Appendix: Bohm–Staver sound speed and S(0) for a model of liquid aluminium

Problem

A model of liquid Al at T = 1000 K consists of classical ions of mass M = 26.98 amu and a gas of conduction electrons. Three parameters are assumed: the valence Z = 3, the ion number density n = 5.3 × 10²⁸ m⁻³ and the core radius r_c = 0.062 nm. All numerical results for the liquid are therefore those of the model. SI units are used; e is the elementary charge and m the electron mass.

The ions repel one another as point charges Ze. An electron at distance r from an ion has potential energy −Ze²/(4πε₀r) for r > r_c and zero for r < r_c. This is the empty core; r_c = 0 gives the point ion.

In parts (a) to (c) the electrons form a zero-temperature Thomas–Fermi gas of mean density n_e = Zn and follow the ions instantly. Interactions are treated in mean field. Density modulations are small, undamped and of wavenumber k much less than the Fermi wavenumber k_F. The thermal pressure of the ions is omitted from sound speeds, while their entropy is kept in the density fluctuations.

(a) Derive the dispersion of the longitudinal ion mode and find the sound speed c₀ for point ions.

(b) Find the sound speed c₁ with the empty core.

(c) Find the long-wavelength limit S(0) of the ion structure factor in both cases.

(d) Compare the corresponding bulk moduli with that of fcc Al, whose compiled room-temperature elastic constants are C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa (listed by Blaschke).

(e) Taking the electrons as uniform, add their exchange energy and the electrostatic energy of one neutral sphere per ion. Decide whether c₀ lies above or below the resulting speed.

Solution

(a) Screened ion plasma mode

The electron gas has

k_F = (3π²n_e)^(1/3) = 16.8 nm⁻¹,
E_F = ħ²k_F²/(2m) = 10.7 eV,
v_F = ħk_F/m = 1.94 × 10⁶ m/s.

Its kinetic energy density (3/5)n_eE_F varies as n_e^(5/3). The second derivative with respect to n_e is thus 1/g, where g = 3n_e/(2E_F).

With the transform ∫d³r exp(−ik·r), the Coulomb energy of two electrons becomes v(k) = e²/(ε₀k²). Removing the attraction inside the core gives the electron–ion interaction

w(k) = −Zv(k) + [Ze²/(ε₀k)] ∫ sin(kr) dr = −Zv(k) cos(kr_c),

where the integral runs from 0 to r_c.

Write the ion and electron density modulations in a volume V as Σ x_k exp(ik·r) and Σ y_k exp(ik·r), with k ≠ 0. To second order their energy is

ΔE = (V/2) Σ [Z²v|x_k|² + 2w Re(x_k* y_k) + (v + 1/g)|y_k|²].  (1)

The electrons minimise (1), so y_k = −w x_k/(v + 1/g). Substitution leaves ΔE = (V/2) Σ φ(k)|x_k|², with the effective ion–ion interaction

φ(k) = Z²v − w²/(v + 1/g) = Z²v(k)[sin²(kr_c) + cos²(kr_c)/ε(k)].  (2)

Here the dielectric function and the Thomas–Fermi wavenumber are

ε(k) = 1 + gv(k) = 1 + k_TF²/k²,
k_TF = [3n_e e²/(2ε₀E_F)]^(1/2) = 20.1 nm⁻¹.

For an ion flow velocity U, the linearised continuity equation and Newton's law read ∂x_k/∂t = −in k·U_k and M ∂U_k/∂t = −ik φ(k)x_k. Eliminating U_k gives oscillations with ω² = nk²φ(k)/M, that is,

ω² = Ω_p² [sin²(kr_c) + k² cos²(kr_c)/(k² + k_TF²)],  (3)

where the ion plasma frequency is

Ω_p = [nZ²e²/(ε₀M)]^(1/2) = 1.76 × 10¹⁴ s⁻¹.

For point ions (3) reduces to ω² = Ω_p²/ε(k). When k ≪ k_TF this is a sound wave, ω = c₀k with c₀ = Ω_p/k_TF. The charge e cancels in the ratio, leaving the Bohm–Staver result

c₀² = 2ZE_F/(3M) = [Zm/(3M)] v_F².  (4)

Numerically,

c₀ = [2 × 3 × 1.71 × 10⁻¹⁸ J/(3 × 4.48 × 10⁻²⁶ kg)]^(1/2) = 8.75 km/s.

(b) Empty core

For k ≪ k_TF and kr_c ≪ 1, the bracket in (3) tends to k²(r_c² + 1/k_TF²). The core contributes at the same order in k as the screening, and

c₁² = c₀²(1 + k_TF²r_c²).  (5)

With k_TF r_c = 1.25, the factor in (5) is 2.55 and c₁ = 14.0 km/s.

(c) Structure factor

Define S(k) = V⟨|x_k|²⟩/n. The ideal-gas free energy density of the ions has second derivative k_BT/n with respect to n, so the quadratic free energy follows from ΔE on replacing φ by φ + k_BT/n. Since x_k and x_−k are complex conjugates, each pair has the Boltzmann weight exp[−V(φ + k_BT/n)|x_k|²/(k_BT)]. This Gaussian gives ⟨|x_k|²⟩ = k_BT/[V(φ + k_BT/n)], and hence

S(k) = 1/[1 + nφ(k)/(k_BT)].

By the dispersion relation, nφ(k) tends to Mc² as k → 0, where c is c₀ or c₁. Therefore

S(0) = k_BT/(k_BT + Mc²).  (6)

For point ions, (6) equals θ/(1 + θ) with θ = k_BT/(Mc₀²). To first order in θ,

S(0) ≈ θ = 3k_BT/(2ZE_F).  (7)

With k_BT = 0.0862 eV and Mc₀² = 21.4 eV, equation (7) gives 0.00403, against 0.00401 from (6). With the empty core, Mc₁² = 54.6 eV and (6) gives S(0) = 0.00158.

(d) Bulk moduli

A fluid of mass density nM = 2370 kg/m³ and sound speed c has the modulus B = nMc². Equations (4) and (5) give

B₀ = (2/3)nZE_F = 182 GPa,
B₁ = B₀(1 + k_TF²r_c²) = 463 GPa.

In a cubic crystal, an equal strain η along the three axes produces the normal stress (C₁₁ + 2C₁₂)η and the relative volume change 3η. Thus

B_cr = (C₁₁ + 2C₁₂)/3 = 75.9 GPa.

The point-ion liquid is 2.40 times as stiff as the room-temperature crystal. Since B₀ varies as n^(5/3), it exceeds B_cr for any assumed density above n(B_cr/B₀)^(3/5) = 3.1 × 10²⁸ m⁻³. The core cannot remove this excess, because the factor in (5) is at least 1; here it raises the ratio to 6.11.

(e) Exchange and ion-sphere energies

Place each ion at the centre of a sphere of radius a = [3/(4πn)]^(1/3) = 0.165 nm, which exceeds r_c. The sphere holds Z uniformly spread electrons, and the neutral spheres are taken not to interact. In units of Z²e²/(4πε₀a), the attraction between a point ion and its electrons is −3/2 and the self-energy of the electron cloud is 3/5, which sum to −9/10. Emptying the core adds n_e times the integral of Ze²/(4πε₀r) over the core volume. With the kinetic energy and Dirac's exchange energy for a uniform unpolarised electron gas, the energy per ion has four terms:

kinetic: u_K = (3/5)ZE_F = 19.3 eV,
core: u_C = nZ²e²r_c²/(2ε₀) = 16.6 eV,
exchange: u_X = −3Ze²k_F/(16π²ε₀) = −17.3 eV,
ion sphere: u_S = −(9/10)Z²e²/(4πε₀a) = −70.6 eV.

A term u proportional to n^p contributes n² du/dn = pnu to the pressure P, and n dP/dn = p(p + 1)nu to the modulus. The four exponents are 2/3, 1, 1/3 and 1/3. They give P = 1.1 GPa and

B₂ = n[(10/9)u_K + 2u_C + (4/9)(u_X + u_S)].  (8)

The first term of (8) equals B₀ and the second equals B₀k_TF²r_c², so uniform compression reproduces (4) and (5). The core adds 282 GPa to B₀, whereas exchange removes 65.2 GPa and the ion-sphere term removes 267 GPa. The result is B₂ = 132 GPa, or 1.74 times the crystal value, and

c₂ = [B₂/(nM)]^(1/2) = 7.45 km/s.

Take the free energy per ion to be the ideal-gas part plus these four terms. The isothermal modulus is then nk_BT + B₂, with nk_BT = 0.732 GPa, and the compressibility theorem gives

S(0) = nk_BT/(nk_BT + B₂) = 0.00552.

The two negative terms together outweigh the core term. Relative to the model that includes all three, the point-ion formula therefore overestimates the sound speed by 17% and underestimates S(0) by 27%.

The moduli B₀, B₁ and B₂ are compared with the crystal value as functions of the core radius, at fixed Z = 3 and n = 5.3 × 10²⁸ m⁻³. Both B₁ and B₂ rise as r_c², with B₂ lower by a constant 332 GPa, so that it is negative below r_c = 0.045 nm. It crosses B₀ at r_c = 0.067 nm, only a little above the assumed 0.062 nm, and for a larger core c₀ would lie below c₂.

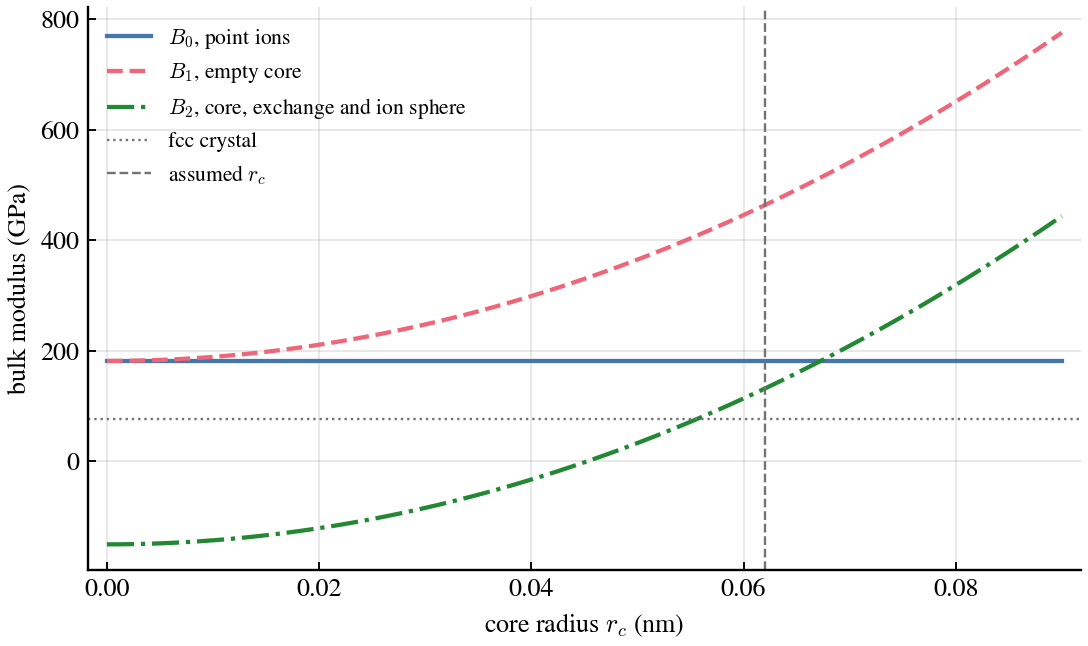

